# Appendix. Permutation control in hexagonal H₆: ring phase and neighbour overlap from determinant overlaps

## A.1 Model and conventions

A ring carries $N=2n$ real, normalised orbitals $a_1,\dots,a_{2n}$, with $n\ge2$ and one electron in each. Indices are counted modulo $2n$. Overlaps between orbitals that are not neighbours are set to zero. The bonds of the reactant have overlap $x$ and those of the product have overlap $y$:

$$S_{2k-1,2k}=x,\qquad S_{2k,2k+1}=y\quad(k<n),\qquad S_{2n,1}=sy, \tag{A1}$$

with $x,y>0$ and $x+y<1$. Reversing the sign of one orbital reverses two neighbour overlaps. The sign $s$ of the product of all neighbour overlaps is therefore independent of the orbital phases, and (A1) places it on the closing bond. The ring is of Hückel type for $s=+1$ and of Möbius type for $s=-1$.

A normalised spin function $\chi$ defines the state

$$\Psi[\chi]=(N!)^{-1/2}\sum_Q \operatorname{sgn}(Q)\,Q\,[a_1(1)\cdots a_N(N)\,\chi],$$

where $Q$ runs over the permutations of the electrons. Two such states overlap by

$$\langle\Psi[\chi]|\Psi[\chi']\rangle=\sum_Q\operatorname{sgn}(Q)\,\langle\chi|Q|\chi'\rangle\prod_i S_{i,Q(i)}. \tag{A2}$$

A term vanishes unless every electron stays in place or moves to a neighbour. A cycle of more than two such moves has to go round the whole ring. Two kinds of permutation thus remain:

- **Pair exchanges** on a set of disjoint bonds, the empty set included. Each exchanged bond contributes $-x^2$ or $-y^2$ to the product of sign and overlaps.
- **Two cyclic permutations**, which move all electrons one place in either direction. Each is odd and contributes $-s(xy)^n$.

All dependence on $s$ resides in the cyclic permutations.

## A.2 Permutation control

Let $A$ be the determinant with spin pattern $\alpha\beta\alpha\beta\cdots$ and $B$ the one with $\beta\alpha\beta\alpha\cdots$. Orbitals of equal spin do not overlap in either, so both are normalised. To turn one pattern into the other, every electron must move. This is done by exchanging all reactant bonds, by exchanging all product bonds, or by one of the cyclic permutations. With

$$\eta=-(-1)^n s,$$

equation (A2) gives

$$\langle A|B\rangle=(-1)^n\left[x^{2n}+y^{2n}+2\eta(xy)^n\right]=(-1)^n\left(x^n+\eta y^n\right)^2. \tag{A3}$$

For the regular ring, $x=y=S$, the modulus is

$$|\langle A|B\rangle|=S^{2n}\left[1-(-1)^ns\right]^2. \tag{A4}$$

It equals $4S^{2n}$ for $\eta=+1$, that is, for a Hückel ring with odd $n$ or a Möbius ring with even $n$. In the other two cases the cyclic permutations cancel the pair exchanges.

The reactant and product are the two Kekulé structures $\Psi_{\rm R}$ and $\Psi_{\rm P}$. Their spin functions are products of singlets $(\alpha_i\beta_j-\beta_i\alpha_j)/\sqrt2$ over their own bonds, with the odd index taken as $i$. The two alternant patterns are the only ones they share, and these have the same coefficients in both, $2^{-n/2}$ and $(-1)^n2^{-n/2}$. Hence $\langle\chi_{\rm R}|\chi_{\rm P}\rangle=2^{1-n}$.

Exchanges on disjoint bonds commute, so those on reactant bonds can act to the left and those on product bonds to the right. Each meets a singlet and gives a factor $-1$, which cancels its permutation sign. A cyclic permutation turns $\chi_{\rm P}$ into $\chi_{\rm R}$ with all $n$ singlets reversed, so its spin factor is $(-1)^n$. It follows that

$$\langle\Psi_{\rm R}|\Psi_{\rm P}\rangle=2^{1-n}Z+2\eta(xy)^n, \tag{A5}$$

where $Z$ sums the products of squared overlaps over all sets of disjoint bonds. For the hexagon,

$$Z=1+3(x^2+y^2)+3(x^4+x^2y^2+y^4)+x^6+y^6.$$

Equations (A3) and (A5) express Oosterhoff's permutation control: the cyclic permutations reinforce the overlap of reactant and product for $\eta=+1$ and oppose it for $\eta=-1$. Since $Z\ge1$ and $xy<1/4$, the Kekulé overlap remains positive in both cases. The complete cancellation belongs to the alternant determinants.

## A.3 The orbital phase rule

The overlaps $M_{kl}=\langle a_{2k-1}|a_{2l}\rangle$ between odd and even orbitals form the $n\times n$ matrix $M=x\mathbf 1+yC$. The nonzero elements of $C$ are $C_{k,k-1}=1$ for $k\ge2$ and $C_{1n}=s$. Expansion gives $\det M=x^n+\eta y^n$, so that $\langle A|B\rangle=(-1)^n(\det M)^2$.

Now carry each electron pair from its reactant bond to its product bond. Keep $a_{2k-1}$ fixed and let its partner be

$$b_k(t)=a_{2k}\cos t+\sum_l C_{kl}\,a_{2l}\sin t,\qquad 0\le t\le\pi/2.$$

The pair overlap $x\cos t+y\sin t$ stays positive, which fixes the phase of each partner at the end of the path. Replacing the even orbitals of $A$ by the $b_k$ gives

$$A(t)=\left(\cos^nt+\eta\sin^nt\right)A.$$

For $\eta=+1$ the determinant returns to itself without vanishing. For $\eta=-1$ it ends as $-A$. Any continuous path of real combinations of the even orbitals between these end points must then pass through a linearly dependent set, where the antisymmetrised product is zero. Goddard's phase continuity condition, that the pairs can be carried through with their phases intact, is thus $\eta=+1$.

The matrix $C$ is orthogonal and obeys $C^n=s\mathbf 1$. The singular values of $M$ are therefore $\mu=|x+ye^{i\varphi}|$ with $e^{in\varphi}=s$. The full overlap matrix has eigenvalues $1\pm\mu$, which are positive because $x+y<1$. A Hückel Hamiltonian with zero diagonal and resonance integrals $-\gamma S_{ij}$, $\gamma>0$, has levels $\pm\gamma\mu$. Its frontier levels meet when some $\mu$ vanishes, which requires $x=y$ and $\eta=-1$, the same condition as $\langle A|B\rangle=0$.

## A.4 The data and the unknowns

Take H₆ with one 1s orbital on each atom, so that $n=3$ and $\eta=s$. The atoms form an equiangular hexagon with reactant bonds of length $L-u$ and product bonds of length $L+u$, where $L$ = 1.50 Å. The neighbour overlap is assumed to fall exponentially with distance:

$$x=Se^{\kappa u},\qquad y=Se^{-\kappa u},\qquad \kappa>0.$$

Positive 1s functions give $s=+1$, and a calculation can impose $s=-1$ by reversing the closing overlap. To let the data decide, give the cyclic term in (A3) a free weight $w$ in place of $\eta$. The Hückel ring has $w=+1$, the Möbius ring has $w=-1$, and a calculation that omits the cyclic permutations has $w=0$. The quantity $d=-\langle A|B\rangle$ is then

$$d(u)=2S^6\left(\cosh6\kappa u+w\right). \tag{A6}$$

The following values were made for the exercise and are rounded as the output of a valence bond calculation would be. They refer to $u=0$, $h$ and $2h$. Each is taken to carry an independent error of zero mean and standard deviation $\varepsilon$ = 0.00005, rounding included.

| Datum | $u$ / Å | $d$ |
|---|---|---|
| $d_0$ | 0 | 0.01206 |
| $d_1$ | 0.20 | 0.01746 |
| $d_2$ | 0.40 | 0.04372 |

The problem is to find $S$, $\kappa$ and $w$, with their uncertainties.

## A.5 Inversion

Write $W=S^6$ and $\theta=6\kappa h$. The cyclic term does not depend on $u$, because $xy=S^2$ along the path. It therefore drops out of the differences

$$p=d_1-d_0=4W\sinh^2\frac\theta2,\qquad q=d_2-4d_1+3d_0=16W\sinh^4\frac\theta2. \tag{A7}$$

The second uses $\cosh2\theta-1=2(\cosh^2\theta-1)$. For $p>0$ and $q>0$ there is one solution with positive $S$ and $\kappa$:

$$W=\frac{p^2}{q},\qquad \cosh\theta=1+\frac{q}{2p},\qquad w=\frac{d_0}{2W}-1. \tag{A8}$$

The variation of $d$ with distortion thus fixes the pair-exchange terms, and the remainder of $d_0$ fixes the cyclic term. The data give $p$ = 0.00540 and $q$ = 0.01006, from which $W$ = 0.00290 and $\theta$ = 1.276.

## A.6 Propagation of the errors

All uncertainties are evaluated to first order in the data errors $\delta d_k$. If a result changes by $\sum_k g_k\,\delta d_k$, independence of the errors gives it the standard deviation $\Delta=\varepsilon\left(\sum_k g_k^2\right)^{1/2}$.

From (A7), $\delta p=\delta d_1-\delta d_0$ and $\delta q=\delta d_2-4\,\delta d_1+3\,\delta d_0$. Logarithmic differentiation of (A8), with $(\cosh\theta-1)/\sinh\theta=\tanh(\theta/2)$, yields

$$6\frac{\delta S}{S}=\frac{\delta W}{W}=-\left(\frac2p+\frac3q\right)\delta d_0+\left(\frac2p+\frac4q\right)\delta d_1-\frac{\delta d_2}{q},$$

$$6h\,\delta\kappa=\tanh\frac\theta2\left[\left(\frac1p+\frac3q\right)\delta d_0-\left(\frac1p+\frac4q\right)\delta d_1+\frac{\delta d_2}{q}\right],$$

$$\frac{\delta w}{1+w}=\left(\frac1{d_0}+\frac2p+\frac3q\right)\delta d_0-\left(\frac2p+\frac4q\right)\delta d_1+\frac{\delta d_2}{q}.$$

The three-parameter solution is:

| Parameter | Value | Standard deviation |
|---|---|---|
| $S$ | 0.3776 | 0.0032 |
| $\kappa$ / Å⁻¹ | 1.064 | 0.018 |
| $w$ | 1.08 | 0.11 |

The weight lies within one standard deviation of $+1$ and 9.6 standard deviations from zero. A Möbius ring would require $d_0=0$, whereas the datum is 241 times its error. Of the three alternatives, the data select the Hückel ring with its cyclic permutations included.

The three alternatives are compared with the data in the figure, which shows (A6) for $w=+1$, $0$ and $-1$ at the values $S$ = 0.3776 and $\kappa$ = 1.064 Å⁻¹ fixed by the differences alone. The cyclic term shifts the whole curve up or down by $2W$ = 0.0058, so that the Möbius curve reaches zero at the regular hexagon. All three data lie close to the Hückel curve, and their common offset of 0.0005 reflects the excess of the inferred $w$ over $+1$, which is within its uncertainty.

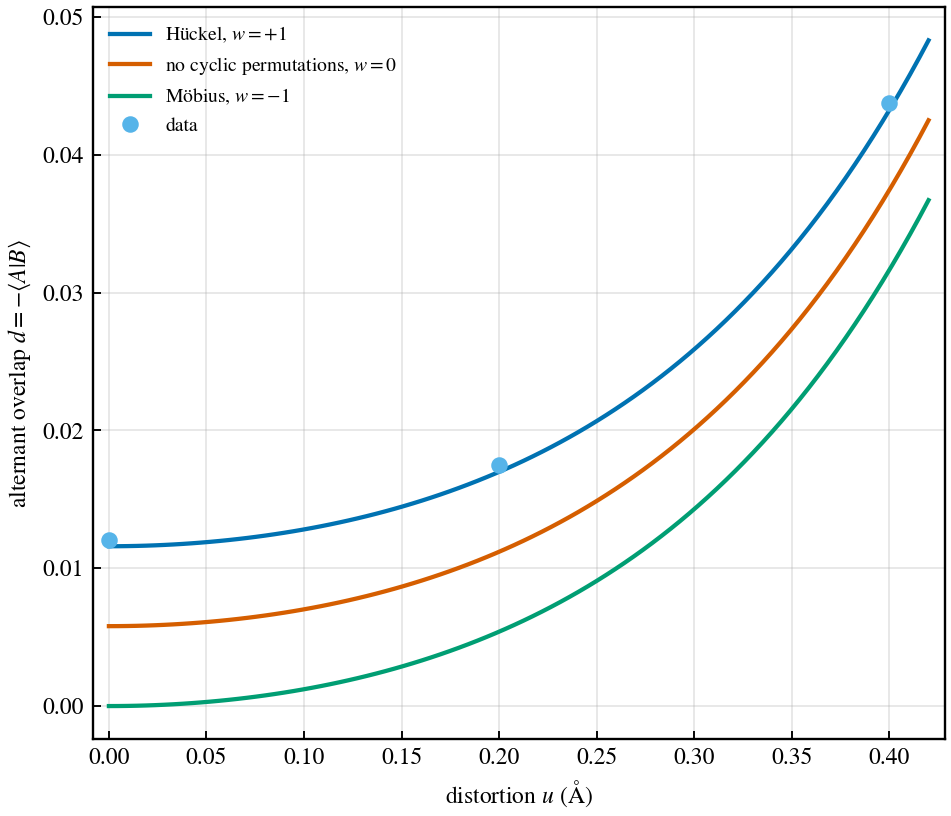

The precision of $w$ depends on the step $h$. For small $\theta$, equation (A7) gives $p\to W\theta^2$ and $q\to W\theta^4$, so the terms in $1/q$ dominate and

$$\Delta w\to\frac{\sqrt{26}\,(1+w)\,\varepsilon}{W\theta^4}\qquad(w>-1).$$

In this limit, halving the step multiplies the first-order uncertainty by 16. An error of scale common to all three data behaves differently. It multiplies $p$, $q$ and $W$ by the same factor, leaves $\kappa$ and $w$ unchanged, and changes $S$ by the sixth root of that factor.

## A.7 The solution with the phase fixed

Once $w=s=+1$ is adopted, (A6) becomes $d=4S^6\cosh^23\kappa u$. The outer two data then determine both remaining parameters:

$$S=\left(\frac{d_0}{4}\right)^{1/6},\qquad \cosh\theta=\sqrt{\frac{d_2}{d_0}}. \tag{A9}$$

Differentiation gives

$$\frac{\delta S}{S}=\frac{\delta d_0}{6d_0},\qquad 6h\,\delta\kappa=\frac{\coth\theta}{2}\left(\frac{\delta d_2}{d_2}-\frac{\delta d_0}{d_0}\right).$$

The results are $S$ = 0.38009 ± 0.00026 and $\kappa$ = (1.0497 ± 0.0021) Å⁻¹. Fixing the discrete parameter reduces the uncertainty of $S$ by a factor of 12 and that of $\kappa$ by a factor of 8.5. Both estimates contain $d_0$, so their errors are correlated, with coefficient $-d_2/(d_0^2+d_2^2)^{1/2}$ = -0.96. At the largest distortion $x+y$ = 0.828, which satisfies the premise $x+y<1$.

The middle datum is left as a check. The model requires $d_1=d_0(1+\cosh\theta)/2$, so the residual and its error are

$$r=d_1-\frac{d_0+\sqrt{d_0d_2}}{2},\qquad \delta r=\delta d_1-\frac{2+\cosh\theta}{4}\,\delta d_0-\frac{\delta d_2}{4\cosh\theta}.$$

The value $r$ = -0.00005 ± 0.00007 is within one standard deviation of zero.

For the regular hexagon, (A5) now predicts the overlap of the Kekulé structures, in the normalisation of Section A.1:

$$\langle\Psi_{\rm R}|\Psi_{\rm P}\rangle=\tfrac14\left(1+6S^2+9S^4+2S^6\right)+2S^6.$$

Its standard deviation is $(3S+9S^3+15S^5)\,\Delta S$, and its value is 0.5212 ± 0.0005. The cyclic permutations contribute $2S^6=d_0/2$ = 0.00603, which is half of the modulus of the alternant overlap. A Möbius ring with the same $S$ would have a Kekulé overlap of 0.5091 and no overlap between $A$ and $B$.

## A.8 Sensitivity to more distant overlaps

The inferred $S$ is a parameter of the neighbour model. To find how it responds to that premise, give the regular Hückel hexagon a second-neighbour overlap $S_2$ and an overlap $S_3$ between opposite atoms, both small compared with $S$.

The matrix $M$ becomes a circulant with first row $(S,S_3,S)$ and determinant $(2S+S_3)(S-S_3)^2$. Each set of three equal-spin orbitals has the overlap determinant $(1+2S_2)(1-S_2)^2$, whose square is $\langle A|A\rangle=\langle B|B\rangle$. For normalised determinants,

$$d_0=\left[\frac{(2S+S_3)(S-S_3)^2}{(1+2S_2)(1-S_2)^2}\right]^2.$$

Inserted in (A9), this gives an apparent neighbour overlap $S-S_3/2$ to first order in $S_2$ and $S_3$, with no linear term in $S_2$. An overlap $S_3$ = 0.00053 thus shifts the estimate by one standard deviation. When opposite orbitals overlap, the quantity that $d_0$ determines to the precision found in Section A.7 is, to this order, the combination $S-S_3/2$.